How does the switch-off error of an auto-zero stage respond to one change at a time?

My auto-zero stage stores a voltage on a hold capacitor through an n-channel switch. The gate falls linearly from VH to 0 in 10 ns. The other side of the switch is an ideal source at Vs, and the capacitor has settled to Vs before the ramp starts.

I use these assumed model values:

VH = 1.8 V, Vs = 0.5 V, threshold VT = 0.5 V (held fixed)
C = 1 pF
W = 2000 nm, L = 200 nm
mobility μ = 300 cm²/(V s)
gate capacitance per area Cox' = 0.008 F/m²
overlap capacitance on the hold side Cov = 0.6 fF, proportional to W

What happens to the error at the instant the channel cuts off if I change one of these?

(a) ramp time to 40 ns
(b) ramp time to 1 ns
(c) C to 2 pF
(d) W to 4000 nm
(e) Vs to 0.7 V

ANSWER

Two processes compete: the falling gate pulls the hold node down, and the channel lets the source pull it back. Each change shifts that balance.

The result to use

Let v be the hold voltage minus Vs, U = VH/(ramp time) the fall rate, and V = VH − Vs − VT the initial overdrive. The remaining overdrive is s = V − Ut. Assign half the channel charge to the hold node, so that the coupling capacitance is K = Cov + Cox/2, with Cox = Cox'WL. Take K ≪ C and a channel conductance bs down to s = 0, with b = μCox'W/L. Then

C dv/dt = −KU − bsv.

Since ds = −U dt, this becomes

d/ds [v exp(−bs²/(2UC))] = (K/C) exp(−bs²/(2UC)).

Integrating from s = V, where v = 0, to s = 0 gives the error at cut-off:

δ = −(K/C) ∫ exp(−bs²/(2UC)) ds, from s = 0 to V
  = −(K/C) √(πUC/(2b)) erf(x), with x = V √(b/(2UC)).

The exponential is the fraction of a disturbance, injected at remaining overdrive s, that survives until cut-off. For your stage x = 2.07 and δ = −0.752 mV.

A rule for predicting changes

Logarithmic differentiation gives the local power laws for |δ|:

U: exponent ½(1 − g)
C: exponent −½(1 + g)
W: exponent ½(1 + g)
V: exponent g

Here g = (2/√π) x exp(−x²)/erf x. An equivalent form is 1/g = ∫ exp[x²(1 − q²)] dq from q = 0 to 1, so g falls steadily from 1 towards 0 as x grows. Your starting point has g = 0.0328, close to the slow-ramp end.

(a) Slower ramp, 40 ns

Reasoning: U drops to a quarter and the channel has longer to repair the node. With g small and falling, |δ| should drop to slightly more than half, not to a quarter.
Calculation: δ = −0.378 mV, a factor of 0.502. The error becomes less negative.

(b) Faster ramp, 1 ns

Reasoning: U rises tenfold, so the error becomes more negative. The square-root law would give the square root of that factor, but x falls and g rises, which weakens the growth. There is also a ceiling: even if every disturbance survived, |δ| could not exceed KV/C = 1.76 mV.
Calculation: δ = −1.54 mV, a factor of 2.04.

How fast can the ramp become before the square-root law fails? The plot shows |δ| against ramp time, with C = 1 pF, W = 2000 nm, Vs = 0.5 V and all other model values held at your starting point. From your 10 ns towards slower ramps the full result lies almost on the square-root law, while at 1 ns it has already bent well below that law, towards the ceiling KV/C.

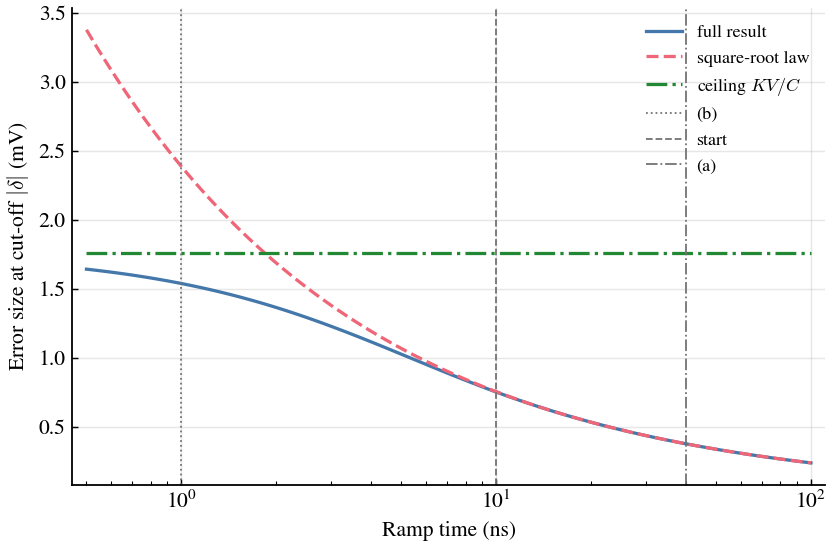

(c) Larger capacitor, 2 pF

Reasoning: twice the capacitance halves each injected voltage step, but it also slows the repair. The factor must lie between one half and the square root of one half, nearer to the latter because g starts small.
Calculation: δ = −0.513 mV, a factor of 0.682. The error becomes less negative.

(d) Wider switch, 4000 nm

Reasoning: K and b both double. The injection doubles, while the better conductance recovers part of it. The factor must lie between the square root of two and two, close to the former because g is small and falling.
Calculation: δ = −1.07 mV, a factor of 1.42. The wider switch makes the error more negative.

(e) Higher source voltage, 0.7 V

Reasoning: V shrinks, which removes the earliest part of the conducting ramp. Disturbances from that part mostly leak away anyway: at most a fraction 0.0907 of them survives. So |δ| should fall, but by little.
Calculation: δ = −0.734 mV, a factor of 0.975.

For (e), the total error after the full ramp, measured relative to Vs, moves the other way. After cut-off the gate still falls from Vs + VT to 0, and the overlap adds −(Cov/C)(Vs + VT). Raising Vs changes this later step by −0.120 mV, while δ changes by +0.0189 mV. The total error therefore becomes more negative, although the error at cut-off improves.